# Phonon energy and Huang–Rhys factor from the thermal broadening of an emission band

## 1. The data

A point defect in a model gate oxide emits one broad band. Its full width at half maximum (FWHM) $H$ is given at five temperatures. The values are made up for this exercise, are rounded as data are, and describe no particular material.

| $i$ | $T_i$ (K) | $H_i$ (meV) |
|---|---|---|
| 1 | 20 | 372 |
| 2 | 150 | 382 |
| 3 | 300 | 449 |
| 4 | 450 | 530 |
| 5 | 600 | 595 |

Each width has an independent Gaussian error of standard deviation $s$ = 3 meV, rounding included. The temperatures are taken as free of error until Section 10. The band maximum lies at $E_p$ = 2.650 eV, with an independent error $s_p$ = 5 meV.

Widths and maximum refer to the line-shape function $G(E)$: the photon count per unit photon energy $E$, divided by $E^3$ and normalised to unit area. The division removes the frequency factor of spontaneous electric-dipole emission in a medium whose refractive index is taken as constant.

The problem is to find the energy of the vibration that broadens the band, the strength of its coupling to the transition and the position of the zero-phonon line, each with its error. At every **Predict**, write down an answer before reading on.

## 2. The model

The premises are these:

1. The defect has two electronic states, each with its own Born–Oppenheimer potential along one coordinate $Q$ of effective mass $M$.
2. Both potentials are harmonic with the same angular frequency $\omega$, and no parameter depends on temperature.
3. The transition dipole is independent of $Q$ (Condon approximation).
4. The vibration reaches thermal equilibrium in the excited state before emission.
5. All emitting defects are identical.

Write $\varepsilon=\hbar\omega$ and use the dimensionless coordinate $q=Q\sqrt{M\omega/\hbar}$, measured from the excited-state minimum. With the ground-state minimum at $q=d>0$, the potentials are

$$U_e=E_0+\tfrac12\varepsilon q^2,\qquad U_g=\tfrac12\varepsilon(q-d)^2 .$$

The two zero-point energies are equal, so $E_0$ is the energy of the zero-phonon line. The Huang–Rhys factor is defined as $S=d^2/2$. The relaxation energy $E_R=S\varepsilon$ is the height of $U_g$ at $q=0$.

> **Predict.** Both potentials are parabolas. How does their vertical separation depend on $q$?

The quadratic terms cancel and leave a straight line:

$$U_e-U_g=E_0-S\varepsilon+\varepsilon\sqrt{2S}\,q. \tag{1}$$

The reflection approximation assigns to a defect at coordinate $q$ a photon of this energy. If $P(q)$ is the probability density of the coordinate in the emitting state, then

$$G(E)=\int P(q)\,\delta\big(E-U_e(q)+U_g(q)\big)\,dq .$$

By (1), the band is a shifted copy of $P(q)$, stretched by the factor $\varepsilon\sqrt{2S}$.

## 3. The quantum distribution of the coordinate

Level $n$ of the oscillator has the population $(1-z)z^n$, where

$$z=e^{-2x},\qquad x=\frac{\varepsilon}{2kT}$$

and $k$ is Boltzmann's constant. With the oscillator eigenfunctions $\psi_n$, the density is $P(q)=(1-z)\sum_n z^n|\psi_n(q)|^2$.

> **Predict.** The term with index $n$ has $n$ nodes. Does any of this structure survive in the thermal sum?

Take the Fourier transform. For a single level, $\langle n|e^{iuq}|n\rangle=e^{-u^2/4}L_n(u^2/2)$, with $L_n$ a Laguerre polynomial. The generating function of these polynomials is, for $|z|<1$,

$$\sum_{n=0}^\infty z^nL_n(y)=\frac{1}{1-z}\exp\left(-\frac{yz}{1-z}\right).$$

The thermal average is therefore

$$\langle e^{iuq}\rangle=\exp\left[-\frac{u^2}{4}\left(1+\frac{2z}{1-z}\right)\right]=\exp\left(-\frac{u^2}{4}\coth x\right),$$

where $(1+z)/(1-z)=\coth x$ was used. This is the transform of a Gaussian, so no trace of the nodes remains. At every temperature $P(q)$ is a Gaussian of zero mean and variance

$$\langle q^2\rangle=\tfrac12\coth x. \tag{2}$$

## 4. The width law and its limits

Stretching this Gaussian according to (1) gives

$$G(E)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(E-E_p)^2}{2\sigma^2}\right],$$

$$E_p=E_0-S\varepsilon,\qquad \sigma^2=S\varepsilon^2\coth x .$$

The band falls to half its height at $|E-E_p|=\sigma\sqrt{2\ln2}$. Its FWHM is twice that distance:

$$H(T)=\sqrt{8\ln2}\;\hbar\omega\,\sqrt{S\coth\frac{\hbar\omega}{2kT}}. \tag{3}$$

> **Predict.** A classical oscillator also has a Gaussian distribution. At what temperature would it give the width (3)?

The Boltzmann weight $\exp(-\varepsilon q^2/2kT)$ has the variance $kT/\varepsilon$. This equals (2) when $T$ is replaced by the effective temperature $T^*$:

$$kT^*=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT},\qquad H=\sqrt{16\ln2\;S\hbar\omega\,kT^*}. \tag{4}$$

As $T\to0$, $kT^*$ tends to the zero-point energy $\varepsilon/2$, and the width tends to

$$H_0=\varepsilon\sqrt{8\ln2\;S}.$$

For small $x$, $T^*/T=x\coth x=1+x^2/3+\dots$, so at high temperature

$$H\to\sqrt{16\ln2\;S\hbar\omega\,kT}. \tag{5}$$

The cold limit fixes the product $S\varepsilon^2$, and the hot limit fixes the product $S\varepsilon$. Neither limit by itself separates $S$ from $\varepsilon$.

## 5. Where large $S$ enters

The quantum band of the model consists of lines spaced by $\varepsilon$. Under the five premises its characteristic function is Lax's generating function,

$$\langle e^{itE}\rangle=\exp\Big\{itE_0+S\big[(\bar n+1)(e^{-it\varepsilon}-1)+\bar n\,(e^{it\varepsilon}-1)\big]\Big\}, \tag{6}$$

where $\bar n=z/(1-z)$, so that $2\bar n+1=\coth x$.

> **Predict.** Which is the lowest cumulant that the reflection approximation gets wrong?

The cumulant $\kappa_j$ is the coefficient of $(it)^j/j!$ in the exponent. The first is $\kappa_1=E_0-S\varepsilon$. For even $j$, $\kappa_j=S\varepsilon^j\coth x$, and for odd $j\ge3$, $\kappa_j=-S\varepsilon^j$.

The mean and variance thus agree with Section 4 for any $S$. The first difference is the third cumulant, which vanishes for a Gaussian. The quantum band has the skewness

$$\frac{\kappa_3}{\sigma^3}=-\frac{1}{\sqrt S\,(\coth x)^{3/2}}. \tag{7}$$

For every $j\ge3$, $|\kappa_j|/\sigma^j\le(S\coth x)^{1-j/2}$, which tends to zero as $S$ grows. The Gaussian is therefore the large-$S$ limit of the envelope of the lines. As a sixth premise, the tabulated widths and the band maximum of Section 1 are identified with the FWHM and the centre $\kappa_1$ of this Gaussian.

## 6. A first inversion from two widths

Write (3) as $H=H_0\sqrt{\coth x}$. The amplitude $H_0$ cancels from a ratio of two widths, which is then a function of $\varepsilon$ alone.

> **Predict.** Can two different phonon energies give the same ratio?

Since $d\ln\coth x/d\ln x=-2x/\sinh2x$, small changes of the parameters at fixed temperature change the width by

$$\delta\ln H=\delta\ln H_0-\tfrac12\,g\,\delta\ln\varepsilon,\qquad g=\frac{2x}{\sinh 2x}. \tag{8}$$

The sensitivity $g$ rises monotonically with temperature, from 0 in the cold limit to 1 in the hot limit. For a colder point c and a hotter point h,

$$\delta\ln\frac{H_h}{H_c}=-\tfrac12(g_h-g_c)\,\delta\ln\varepsilon. \tag{9}$$

The ratio therefore falls monotonically with $\varepsilon$, from $\sqrt{T_h/T_c}$ as $\varepsilon\to0$ to 1 as $\varepsilon\to\infty$. A ratio between these bounds has one solution, and a ratio outside them has none.

For points 1 and 5 the ratio is 1.60, between 1 and 5.48. Setting $\coth x_1=1$ provisionally gives $H_0=H_1$ and $\tanh x_5=(H_1/H_5)^2$, so

$$\varepsilon=2kT_5\operatorname{artanh}\frac{H_1^2}{H_5^2},\qquad S=\frac{H_1^2}{8\ln2\;\varepsilon^2}.$$

The results are $\varepsilon$ = 42.7 meV and $S$ = 13.7. With this $\varepsilon$, $\coth x_1-1$ is 3.5 × 10⁻¹¹, far below the relative error 0.0081 of the first width, which justifies the provisional step.

## 7. Using all five widths

For independent Gaussian errors of equal size, the most likely parameters minimise

$$\chi^2=\frac1{s^2}\sum_i(H_i-H_0f_i)^2,\qquad f_i=\sqrt{\coth x_i}.$$

At fixed $\varepsilon$ this is a quadratic in $H_0$, with its minimum at $H_0=\sum H_if_i/\sum f_i^2$. Substitution leaves a function of one variable:

$$\chi^2(\varepsilon)=\frac1{s^2}\left[\sum_iH_i^2-\frac{\left(\sum_iH_if_i\right)^2}{\sum_if_i^2}\right].$$

A numerical search around the two-point estimate gives $\varepsilon$ = 41.94 meV and $H_0$ = 369.8 meV, and hence $S$ = 14.01. The fitted widths $\hat H_i$ follow from (3), the effective temperatures from (4) and the sensitivities from (8).

| $T_i$ (K) | $\hat H_i$ (meV) | $H_i-\hat H_i$ (meV) | $T_i^*$ (K) | $g_i$ |
|---|---|---|---|---|
| 20 | 369.8 | 2.2 | 243 | 0 |
| 150 | 384.5 | -2.5 | 263 | 0.253 |
| 300 | 451.6 | -2.6 | 363 | 0.667 |
| 450 | 526.3 | 3.7 | 493 | 0.829 |
| 600 | 596.1 | -1.1 | 633 | 0.898 |

The minimum is $\chi^2$ = 3.7. Five data and two parameters leave three degrees of freedom, for which the linearised fit has an expected $\chi^2$ of 3 with a standard deviation of $\sqrt6$. The residuals are consistent with the stated error.

The fit of the width law (3) to the five widths is plotted against temperature, together with its two limits, all for $\hbar\omega$ = 41.94 meV and $S$ = 14.01. The curve leaves the plateau $H_0$ = 369.8 meV, which fixes $S\varepsilon^2$, and approaches from above the classical law (5), which fixes $S\varepsilon$. The data span the crossover between the two limits and can therefore separate $S$ from $\varepsilon$.

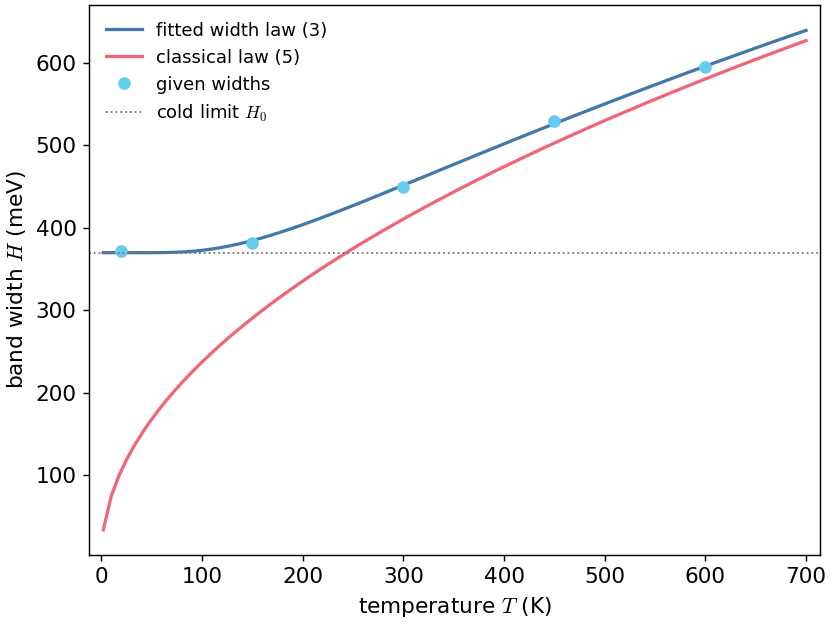

## 8. How the errors carry through

Let $u(X)$ be the standard deviation of $\ln X$, that is, the relative error of $X$. All errors below are of first order in the errors of the data, with coefficients evaluated at the fitted parameters.

> **Predict.** If two of the five widths had to suffice for $\varepsilon$, would you take the two coldest, the two hottest or the two extremes?

Solve (9) for $\delta\ln\varepsilon$ and add the two independent errors in quadrature:

$$u(\varepsilon)=\frac{2s}{g_h-g_c}\sqrt{\frac1{\hat H_c^2}+\frac1{\hat H_h^2}} .$$

This gives 8.9 % for the two coldest points, 22 % for the two hottest and 2.1 % for the extremes. The hottest pair has the smallest relative errors in $H$ and yet gives the worst result of the three, because its two values of $g$ lie closest together.

For the full fit, let the data change by the relative amounts $y_i=\delta H_i/\hat H_i$. Call the resulting parameter changes $a=\delta\ln H_0$ and $b=\delta\ln\varepsilon$. By (8) they minimise

$$\sum_iw_i\left(y_i-a+\tfrac12bg_i\right)^2,\qquad w_i=\frac{\hat H_i^2}{s^2}.$$

This is a weighted fit of a straight line to $y$ against $g$. Define

$$W=\sum_iw_i,\qquad \bar g=\frac1W\sum_iw_ig_i,\qquad D=\sum_iw_i(g_i-\bar g)^2 ,$$

and let $\bar y$ be the mean of the $y_i$ with the same weights. Setting the derivatives with respect to $a$ and $b$ to zero gives

$$b=-\frac2D\sum_iw_i(g_i-\bar g)\,y_i,\qquad a=\bar y+\tfrac12\bar g\,b. \tag{10}$$

The $y_i$ are independent and have variances $1/w_i$. Hence $\bar y$ has the variance $1/W$ and $b$ has the variance $4/D$. Their covariance is proportional to $\sum w_i(g_i-\bar g)$, which is zero.

> **Predict.** The relaxation energy is the product of $S$ and $\varepsilon$. Is its relative error larger than that of either factor?

Since $S\propto H_0^2/\varepsilon^2$ and $E_R\propto H_0^2/\varepsilon$,

$$\delta\ln S=2a-2b=2\bar y-(2-\bar g)\,b,$$

$$\delta\ln E_R=2a-b=2\bar y-(1-\bar g)\,b. \tag{11}$$

Because $\bar y$ and $b$ are uncorrelated, their contributions add in quadrature:

$$u(\varepsilon)=\frac2{\sqrt D},\qquad u(S)=2\sqrt{\frac1W+\frac{(2-\bar g)^2}{D}},\qquad u(E_R)=2\sqrt{\frac1W+\frac{(1-\bar g)^2}{D}} .$$

Here $W$ = 1.25 × 10⁵, $\bar g$ = 0.644 and $D$ = 1.24 × 10⁴, which gives the following solution of the inverse problem.

| Quantity | Value and error | Relative error |
|---|---|---|
| $\hbar\omega$ | (41.94 ± 0.75) meV | 1.8 % |
| $S$ | 14.01 ± 0.35 | 2.5 % |
| $E_R$ | (588 ± 5) meV | 0.85 % |

The product is better determined than either factor. The covariance of $\ln S$ and $\ln\varepsilon$ is $-4(2-\bar g)/D$, which corresponds to a correlation coefficient of −0.974. An error that raises $\varepsilon$ tends to lower $S$, and the two changes partly cancel in $E_R$. Treating them as independent would overstate $u(E_R)$ as 3.1 %.

The fitted line $a-bg/2$ explains the difference between $S$ and $E_R$. Twice its value at $g=1$ is $\delta\ln E_R$, and twice its value at $g=2$ is $\delta\ln S$. Every temperature has $0<g<1$, so $S$ needs the longer extrapolation, and $u(S)>u(E_R)$ for any choice of temperatures.

## 9. Consequences of the fitted parameters

> **Predict.** Where does the zero-phonon line lie, and what share of the band does it carry as $T\to0$?

Under the sixth premise its energy is $E_0=E_p+E_R$ = 3.238 eV. The errors of $E_p$ and $E_R$ are independent, so the random error of $E_0$ is $\sqrt{s_p^2+E_R^2u(E_R)^2}$ = 7 meV.

With $\bar n=0$, expanding (6) in powers of $e^{-it\varepsilon}$ gives lines at $E_0-m\varepsilon$ with the Poisson weights $e^{-S}S^m/m!$. The zero-phonon line, $m=0$, has the weight $e^{-S}$ = 8.2 × 10⁻⁷. The logarithm of this weight carries the absolute error of $S$, so one standard deviation changes the weight by a factor of 1.4.

Absorption starts from a distribution of the same variance centred on $q=d$. In the reflection approximation, by (1), its line-shape function is a Gaussian of the same width, centred at $E_0+E_R$ = 3.83 eV. The Stokes shift between the centres of the two Gaussians is $2E_R$ = (1.176 ± 0.010) eV.

The skewness (7), which the Gaussian omits, is −0.27 at the lowest temperature and −0.064 at the highest.

> **Predict.** Could $E_R$ have been read from the hottest width with the classical law (5)?

Comparison of (4) with (5) shows that this shortcut returns $E_R\,T^*/T$. At 600 K it is too large by 5.4 %, which exceeds the random error of the full fit.

## 10. Errors shared by all the data

> **Predict.** Suppose that all widths are too large by a common factor, or that all temperatures are. Which parameters change?

Multiplying all widths by $1+\eta$ multiplies $\chi^2(\varepsilon)$ by a constant and leaves the position of its minimum in place. Thus $\varepsilon$ is unchanged, while $S$ and $E_R$ are multiplied by $(1+\eta)^2$.

The temperatures enter through $\varepsilon/T$. Multiplying all of them by $1+\tau$ multiplies the fitted $\varepsilon$ by $1+\tau$ and leaves $H_0$ and all residuals unchanged. Then $S$ is divided by $(1+\tau)^2$ and $E_R$ by $1+\tau$.

Now drop premise 5. Let $E_0$ vary from site to site with a Gaussian distribution whose FWHM has the assumed, temperature-independent value $\Gamma$ = 100 meV. Variances add under convolution, so the width becomes $\sqrt{H^2+\Gamma^2}$.

> **Predict.** If the fit ignores $\Gamma$, does $\varepsilon$ come out too high or too low, and does $\chi^2$ reveal the omission?

To first order in $\Gamma^2$, the widths change by $y_i=\Gamma^2/2\hat H_i^2$. The cold widths gain the larger fraction, so the curve flattens, and by (9) a flatter curve implies a larger $\varepsilon$. The product $w_iy_i=\Gamma^2/2s^2$ is the same for all five points, and (10) gives

$$b=-\frac{\Gamma^2}{s^2D}\sum_i(g_i-\bar g),\qquad \bar y=\frac{5\Gamma^2}{2s^2W}.$$

The fitted $\varepsilon$ is too high by 5.1 %, more than twice its random error. By (11), $S$ is too low by 2.5 % and $E_R$ is too high by 2.6 %.

The part of the $y_i$ that the straight line cannot absorb raises the expected $\chi^2$ by

$$\sum_iw_iy_i^2-W\bar y^2-\tfrac14Db^2 ,$$

which is 0.41. This is less than the standard deviation $\sqrt6$ of $\chi^2$, so these five widths can fit the model well while carrying such a bias. The errors of Section 8 hold under the six premises and for correctly calibrated scales of energy and temperature.